Dear colleague,

The Gordon–Kim interaction energy of two closed-shell atoms or ions is what you obtain by adding their electron densities without letting them relax, evaluating a local energy functional on the sum, and subtracting its values for the separate fragments. I use Hartree atomic units (ħ = mₑ = e = 4πε₀ = 1), so that lengths are in bohr (0.5292 Å) and energies in hartree (27.21 eV). A negative interaction energy means binding, and the sign ≃ means that the ratio of the two sides tends to 1 as the separation grows.

1. Premises

My first premise describes the fragments. Fragments 1 and 2 have point cores of positive charge Z₁ and Z₂, held fixed a distance R apart, and r₁ and r₂ are the distances of a point r from the two cores. Each core carries a spherical, spin-unpolarised electron cloud. The number densities ρ₁(r₁) and ρ₂(r₂) integrate to N₁ and N₂, so the net charges are q₁ = Z₁ − N₁ and q₂ = Z₂ − N₂. Each density is bounded by A exp(−γrᵢ) for some positive constants A and γ.

The second premise is that the clouds are frozen. At every R each keeps the shape it has in isolation, and the density of the pair is ρ = ρ₁ + ρ₂.

The third premise fixes the energy. Each volume element is assigned the kinetic and exchange energies of a uniform electron gas of the same density, and correlation is left out. An unpolarised gas has the Fermi wave number κ = (3π²ρ)^(1/3), a kinetic energy 3κ²/10 per electron and an exchange energy −3κ/(4π) per electron. Multiplying by ρ and integrating gives the Thomas–Fermi and Dirac terms of the functional

E[ρ] = cₖ ∫ρ^(5/3) d³r − cₓ ∫ρ^(4/3) d³r + Eₑₛ[ρ],   (1)

with cₖ = (3/10)(3π²)^(2/3) = 2.871 and cₓ = (3/4)(3/π)^(1/3) = 0.7386. The electrostatic energy Eₑₛ consists of the repulsion between the cores, the attraction between cores and electrons, and the Hartree energy ½∬ρ(r)ρ(r′)/|r − r′| d³r d³r′.

2. The interaction energy

Define V(R) = E[ρ₁ + ρ₂] − E[ρ₁] − E[ρ₂], where each isolated fragment is taken with its own core. The electrostatic energy is quadratic in the charges, so everything internal to one fragment cancels in this difference and the cross terms remain:

Vₑₛ = Z₁Z₂/R − Z₁∫(ρ₂/r₁) d³r − Z₂∫(ρ₁/r₂) d³r + ∬ρ₁(r)ρ₂(r′)/|r − r′| d³r d³r′.   (2)

I write this as q₁q₂/R + P, which defines the penetration energy P as the departure from the interaction of two point ions.

The two local terms of (1) are both integrals of a power of the density, so one definition serves for both. For 1 < p < 2 let

Δₚ(x, y) = (x + y)^p − x^p − y^p,   Iₚ(R) = ∫Δₚ(ρ₁, ρ₂) d³r.   (3)

Subtracting the fragment energies term by term then gives the Gordon–Kim interaction energy

V(R) = q₁q₂/R + U(R),   U = P + T + X,   (4)

T = cₖ I₅/₃,   X = −cₓ I₄/₃.   (5)

I call U the overlap energy. Its parts T and X are the non-additive kinetic and exchange energies.

3. The signs of T and X

The function Δₚ vanishes when either argument is zero, and its mixed second derivative is p(p − 1)(x + y)^(p−2). Integrating that derivative over a rectangle with one corner at the origin recovers the function:

Δₚ(x, y) = p(p − 1) ∫₀ˣ du ∫₀ʸ dv (u + v)^(p−2).   (6)

The singularity at the origin is integrable, the integrand is positive, and p(p − 1) is positive. Hence Δₚ > 0 whenever x and y are both positive. Since 5/3 and 4/3 both lie between 1 and 2, the non-additive Thomas–Fermi energy density is positive and the non-additive Dirac energy density is negative at every point where both clouds are present. For overlapping clouds it follows that T > 0 and X < 0, whatever their shapes.

Equation (6) also gives an upper bound. The arithmetic mean of u and v is at least their geometric mean, so u + v ≥ 2√(uv). The exponent p − 2 is negative, so the integrand is at most 2^(p−2)(uv)^(p/2−1). The two integrations now separate and contribute (2/p)x^(p/2) and (2/p)y^(p/2), with the result

Δₚ(x, y) ≤ 2^p (1 − 1/p)(xy)^(p/2).   (7)

4. At large separation the overlap energy falls faster than any inverse power of R

The triangle inequality gives r₁ + r₂ ≥ R, and also r₁ + r₂ ≥ r₁. Adding these with weights 1 − ε and ε, for any ε between 0 and 1, gives

r₁ + r₂ ≥ (1 − ε)R + εr₁.   (8)

By the first premise, ρ₁ρ₂ ≤ A² exp[−γ(r₁ + r₂)]. Insert this in (7) and use (8). The integrand of Iₚ is then at most a constant times exp[−(1 − ε)pγR/2] exp(−εpγr₁/2). The last factor has a finite integral that does not depend on R, so T and X fall at least exponentially.

For P, cut each cloud at the radius R/2 and let Q₁ and Q₂ be the numbers of electrons outside the cuts. Integrating the bound on the density shows that each Qᵢ is at most a quadratic polynomial in R times exp(−γR/2). The two inner parts, cores included, are spherical and do not overlap, so by Newton's shell theorem they interact as point charges q₁ + Q₁ and q₂ + Q₂. An outer part consists of shells of radius greater than R/2, so its potential nowhere exceeds 2Qᵢ/R in magnitude. It acts on charges whose absolute values add up to no more than Z + N of the other fragment. Collecting these contributions, |P| is at most a constant times (Q₁ + Q₂)/R.

All three parts of U are thus exponentially bounded, and

R^m U(R) → 0 as R → ∞, for every m.   (9)

To see what (9) excludes, take two neutral fragments with non-degenerate spherical ground states and apply second-order perturbation theory to the multipole expansion of their Coulomb coupling. The leading coupling is Λ/R³, where Λ = μ₁·μ₂ − 3(μ₁·ê)(μ₂·ê), μ₁ and μ₂ are the dipole operators, and ê is the unit vector along the axis. Its ground-state expectation value vanishes because neither fragment has a dipole moment. The second-order energy is London's dispersion term

−C₆/R⁶,   C₆ = Σ |⟨jl|Λ|00⟩|²/(Ωⱼ + Ωₗ),   (10)

where j and l run over the excited states of the two fragments, continua included, and Ωⱼ and Ωₗ are their excitation energies. No term of the sum is negative and Λ does not annihilate the ground state, so C₆ > 0. By (9), the coefficient of R⁻⁶ in the Gordon–Kim energy is zero: the dispersion term is missing.

You cannot restore it by adding to (1) a local term ∫f(ρ) d³r with f(0) = 0 and |f″(ρ)| ≤ Lρ^(p−2), for a constant L and some p between 1 and 2. The argument that led to (6) expresses f(x + y) − f(x) − f(y) as the integral of f″(u + v) over the same rectangle. Its magnitude is therefore at most LΔₚ/[p(p − 1)], and (9) still holds.

5. Exponential clouds and their electrostatics

To obtain the decay rates themselves I add a fourth premise, that the densities are single exponentials:

ρ₁ = n₁ exp(−ar₁),   ρ₂ = n₂ exp(−br₂),   n₁ = N₁a³/(8π),   n₂ = N₂b³/(8π).   (11)

The fragments are labelled so that a ≥ b, and the values of n₁ and n₂ follow from ∫exp(−ar) d³r = 8π/a³.

Consider a cloud of unit charge and decay constant a. At a distance R from its centre, the shells inside R act as a point charge, while a shell of radius r > R contributes its charge divided by r. The potential is therefore

(a³/2)[(1/R)∫₀ᴿ r² exp(−ar) dr + ∫ r exp(−ar) dr] = [1 − σ(a)]/R,

where the second integral runs from R to infinity and

σ(a) = (1 + aR/2) exp(−aR).   (12)

The same cloud has the Fourier transform a⁴/(k² + a²)². By the convolution theorem, the Coulomb energy J of two unit clouds is the inverse transform of 4π/k² times the product of their transforms. For a ≠ b put D = b² − a² and take partial fractions in k²:

a⁴b⁴/[k²(k² + a²)²(k² + b²)²] = 1/k² − (b⁴/D²)[(b² − 3a²)/(D(k² + a²)) + a²/(k² + a²)²] − (a ↔ b).

The last symbol stands for the preceding term with a and b interchanged, which also reverses the sign of D. The inverse transform of 4π/(k² + a²) is exp(−aR)/R. Differentiating with respect to a² shows that the inverse transform of 4π/(k² + a²)² is exp(−aR)/(2a). Hence J = (1 − τ)/R, with

τ = (b⁴/D²)[(b² − 3a²)/D + aR/2] exp(−aR) + (a ↔ b).   (13)

For a = b the partial fractions are 1/k² minus the four terms a^(2j−2)/(k² + a²)^j with j = 1, 2, 3, 4. Put z = aR. Repeated differentiation with respect to a² shows that these terms, multiplied by 4π, transform into exp(−z)/R times 1, z/2, (z + z²)/8 and (3z + 3z² + z³)/48. Their sum gives

τ = (1 + 11z/16 + 3z²/16 + z³/48) exp(−z).   (14)

Now insert the potentials and J in (2). The terms without an exponential add up to (Z₁ − N₁)(Z₂ − N₂)/R, which is the point-charge energy, and the rest is

P = [Z₁N₂σ(b) + Z₂N₁σ(a) − N₁N₂τ]/R.   (15)

6. The local terms as one-dimensional integrals

Let θ be the polar angle at core 1, measured from the direction of core 2. At fixed r₁, the cosine rule r₂² = r₁² + R² − 2r₁R cos θ gives r₂ dr₂ = r₁R sin θ dθ. After integration over the azimuth the volume element is therefore (2π/R) r₁r₂ dr₁ dr₂, on the region r₁ + r₂ ≥ R, |r₂ − r₁| ≤ R.

Introduce coordinates ξ and w by

r₁ = ξ + w/a,   r₂ = R − ξ + w/b.

The Jacobian is 1/a + 1/b. Both densities in (11) now contain the same factor exp(−w). By (3), multiplying both arguments of Δₚ by a common factor multiplies Δₚ by the pth power of that factor, so

Δₚ(ρ₁, ρ₂) = exp(−pw) Fₚ(ξ),   Fₚ(ξ) = Δₚ(n₁ exp(−aξ), n₂ exp[−b(R − ξ)]).

The condition r₁ + r₂ ≥ R becomes w ≥ 0. With δ = 1/b − 1/a, the difference r₂ − r₁ equals R − 2ξ + wδ, so the other condition becomes 2(ξ − R) ≤ wδ ≤ 2ξ.

The product r₁r₂ is quadratic in w, with first derivative r₁/b + r₂/a and second derivative 2/(ab). Two integrations by parts give the integral of r₁r₂ exp(−pw) from w to infinity as

Hₚ(ξ, w) = exp(−pw)[r₁r₂/p + (r₁/b + r₂/a)/p² + 2/(abp³)],   (16)

with r₁ and r₂ evaluated at (ξ, w). For a > b, the variable w runs from w₋ = max[0, 2(ξ − R)/δ] to w₊ = 2ξ/δ, and

Iₚ = (2π/R)(1/a + 1/b) ∫₀^∞ Fₚ(ξ)[Hₚ(ξ, w₋) − Hₚ(ξ, w₊)] dξ.   (17)

Like fragments have the same Z, N and a, and hence the same central density n. For them δ = 0, so ξ runs from 0 to R and w from 0 to infinity. Put s = aR/2 and t = s − aξ, so that t = 0 is the plane midway between the cores. Then Fₚ = n^p exp(−ps) gₚ(t), where

gₚ(t) = Δₚ(exp(t), exp(−t)) = (2 cosh t)^p − 2 cosh(pt).

Since ξ(R − ξ) = (s² − t²)/a², equation (16) gives Hₚ(ξ, 0) = (s² − t² + 2s/p + 2/p²)/(pa²). The factor in front of the integral is 4π/(aR) = 2π/s, and |dξ| = dt/a. Therefore

Iₚ = [2πn^p/(pa³)] s exp(−ps) ∫₋ₛˢ gₚ(t)[1 − t²/s² + 2/(ps) + 2/(p²s²)] dt.   (18)

7. Like fragments at large separation

The limit of (18) involves the integral of gₚ over the whole real line, which I call Gₚ. To evaluate it, insert (6) with x = exp(t) and y = exp(−t). The integrand is positive, so Tonelli's theorem allows the integration over t to be done first. A point (u, v) lies in the rectangle when ln u < t < −ln v. This interval has length −ln(uv) if uv < 1 and is empty otherwise. Substitute u = ω exp(η) and v = ω exp(−η), for which du dv = 2ω dω dη and ln(uv) = 2 ln ω. Then

Gₚ = 4p(p − 1) ∫₀¹ ω^(p−1)(−ln ω) dω × ∫(2 cosh η)^(p−2) dη,   (19)

with η running over the real line. The first integral is 1/p². With y = exp(2η), the second becomes ½∫₀^∞ y^(−p/2)(1 + y)^(p−2) dy. This is half of Euler's beta function with both arguments equal to 1 − p/2, and it converges because p < 2. In terms of the gamma function,

Gₚ = 2(1 − 1/p) Γ(1 − p/2)²/Γ(2 − p),   (20)

so that G₅/₃ = 9.253 and G₄/₃ = 2.650.

For s ≥ 1 and |t| ≤ s, the bracket in (18) lies between 0 and 1 + 2/p + 2/p², and at each fixed t it tends to 1 as s grows. Since gₚ is positive and integrable, the dominated convergence theorem shows that the integral in (18) tends to Gₚ. Restoring s = aR/2 gives

Iₚ ≃ [πGₚn^p/(pa²)] R exp(−paR/2).   (21)

Setting p = 5/3 and p = 4/3 in turn, we have the long-range laws

T ≃ (3π/5) cₖG₅/₃ n^(5/3) (R/a²) exp(−5aR/6),   (22)

X ≃ −(3π/4) cₓG₄/₃ n^(4/3) (R/a²) exp(−2aR/3).   (23)

In the penetration energy (15), the highest power of R comes from the cubic term of (14), so

P ≃ −(N²a³R²/48) exp(−aR).   (24)

The three decay rates are in the order 2a/3 < 5a/6 < a. Powers of R cannot compensate a difference of exponential rates, so P/T tends to zero, and so does the ratio

T/|X| ≃ [4cₖG₅/₃/(5cₓG₄/₃)] n^(1/3) exp(−aR/6).   (25)

The factor in square brackets is 10.9, and the rest is the cube root of the density of one fragment at the midpoint. At large separation the overlap energy of like fragments is therefore U ≃ X. It is negative, and it decays as R exp(−2aR/3).

8. The spurious well

Take the like fragments to be neutral, so that V = U. As R → 0, the core repulsion Z²/R grows without limit while the other terms stay bounded. The remaining terms of (2) are bounded because the potential of an exponential cloud is bounded. The integrals Iₚ are bounded because (7) and the Cauchy–Schwarz inequality limit them to a constant times ∫ρ₁^p d³r. At large R, by (23) to (25), V approaches zero from below. A continuous function with these two limits has a negative minimum at a finite R. Thus the model binds any two like neutral fragments of the form (11), whatever the values of N and a.

If you remove the Dirac term, (22) and (24) give V ≃ T, and the curve approaches zero from above. The attractive tail is therefore produced by local exchange.

This tail does not represent the exchange integrals between the fragments. Suppose that each density is a sum of squares of real occupied orbitals, so that each orbital obeys φ² ≤ ρᵢ. The exchange integral between an orbital φ₁ of one fragment and an orbital φ₂ of the other is

K = ∬φ₁(r)φ₂(r)φ₁(r′)φ₂(r′)/|r − r′| d³r d³r′.

By (11) and (8),

|φ₁φ₂| ≤ n exp[−a(r₁ + r₂)/2] ≤ n exp[−(1 − ε)aR/2] exp(−εar₁/2).

The last factor is an exponential cloud, whose Coulomb self-energy is finite and independent of R. The product φ₁φ₂ appears twice in K, so

|K| ≤ constant × exp[−(1 − ε)aR].   (26)

Choosing ε < 1/3 and comparing with (23) shows that K/X → 0. The well is spurious in this sense: the attraction that guarantees it decays more slowly than every exchange integral between the fragments, and faster than the dispersion energy (10), which the model lacks.

The signs of T and X and the absence of an R⁻⁶ term rest on the first three premises. The laws (22) to (25) need like exponential clouds in addition, and the proof of the well needs neutrality as well.

9. A model of Na⁺Cl⁻ and its rocksalt lattice

For the illustration I merge the inner electrons of each ion with its point core and describe the outer shell by (11). For Na⁺ I assume Z₁ = 9, N₁ = 8 and a = 4 bohr⁻¹. For Cl⁻ I assume Z₂ = 7, N₂ = 8 and b = 1.6 bohr⁻¹. These are assumed parameters of a model, and you should read every number below as the model's and not as a property of real sodium chloride.

The net charges are +1 and −1, so the pair has V(R) = −1/R + U₁₂(R). The cation–anion overlap energy U₁₂ follows from (13) and (15) for P, and from (5) and (17) for T and X. Evaluating the integrals numerically gives a minimum at Rₑ = 4.55 bohr, or 2.41 Å. The contributions there are:

Point charges: -5.98 eV
Penetration P: -0.21 eV
Kinetic term T: 1.56 eV
Exchange term X: -0.52 eV
Total V, relative to the separate ions: -5.16 eV

The kinetic term is the one positive contribution, and it outweighs penetration and exchange together.

For the crystal I add the premise that the energy is a sum of pair energies (4). The point-charge part is summed over the whole lattice. The overlap part is kept for nearest cation–anion neighbours and for nearest anion–anion neighbours, and is set to zero for all other pairs.

In the rocksalt structure with nearest-neighbour distance d, the ions occupy the points d(i, j, l) with integer i, j and l, and the charge alternates with the parity of i + j + l. The cubic lattice constant is 2d. The point-charge energy per formula unit is −M/d, where the Madelung constant M is the sum of −(−1)^(i+j+l)/√(i² + j² + l²) over all sites but the origin, taken over expanding cubes. Benson's series for this sum is

M = 12π Σ sech²[(π/2)√(j² + l²)] = 1.7476,

where j and l now run over the positive odd integers.

Each cation has 6 anions at the distance d, which gives 6 unlike pairs per formula unit. Each anion has 12 anions at the distance d√2, and each such pair is shared between two anions, which gives 6 like pairs. The energy per formula unit, relative to the separate ions, is therefore

W(d) = −M/d + 6U₁₂(d) + 6U₂₂(d√2).   (27)

The anion–anion overlap energy U₂₂ follows from (5), (14), (15) and (18), with the parameters of the anion used for both fragments.

The function (27) has a minimum at d = 5.52 bohr, or 2.92 Å, a longer distance than in the isolated pair. The lattice constant is 2d = 5.84 Å, and W = −7.81 eV per formula unit.

At this spacing neighbouring anions are 4.13 Å apart. Their overlap energy consists of P = -56 meV, T = 171 meV and X = -148 meV, which gives U₂₂ = -32 meV per pair. Both P + T and T + X are positive here, so it takes penetration and exchange together to make U₂₂ negative. Farther out, at an anion separation of 4.46 Å, T + X itself passes through zero, and by (25) it is negative at large separation.

Exchange outlasts the other two terms: −X overtakes T at the marked separation of 8.44 bohr and dominates the tail, where −P falls fastest. The plot shows these three parts of U₂₂ against R on a logarithmic energy scale, for two model anions with Z₂ = 7, N₂ = 8 and b = 1.6 bohr⁻¹, together with the long-range laws (22) and (23).

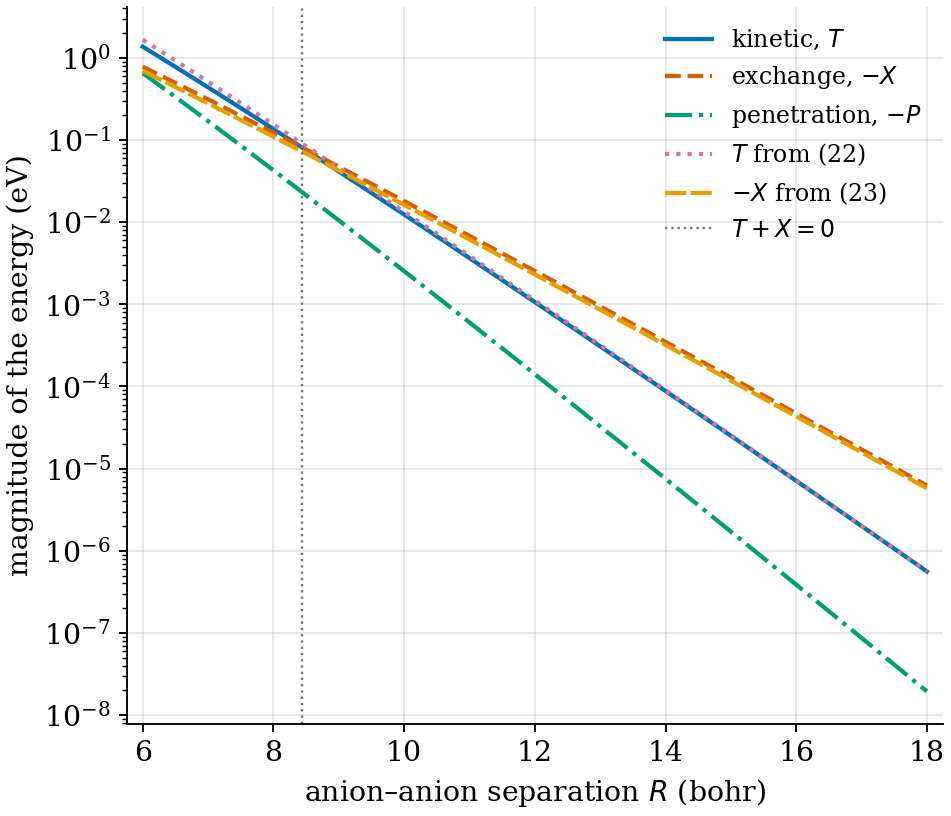

If you delete X from U₂₂ and keep everything else in (27), the minimum moves outward. Local exchange between the anions thus shortens the lattice constant of this model by 7.6 percent, from 6.32 Å to 5.84 Å.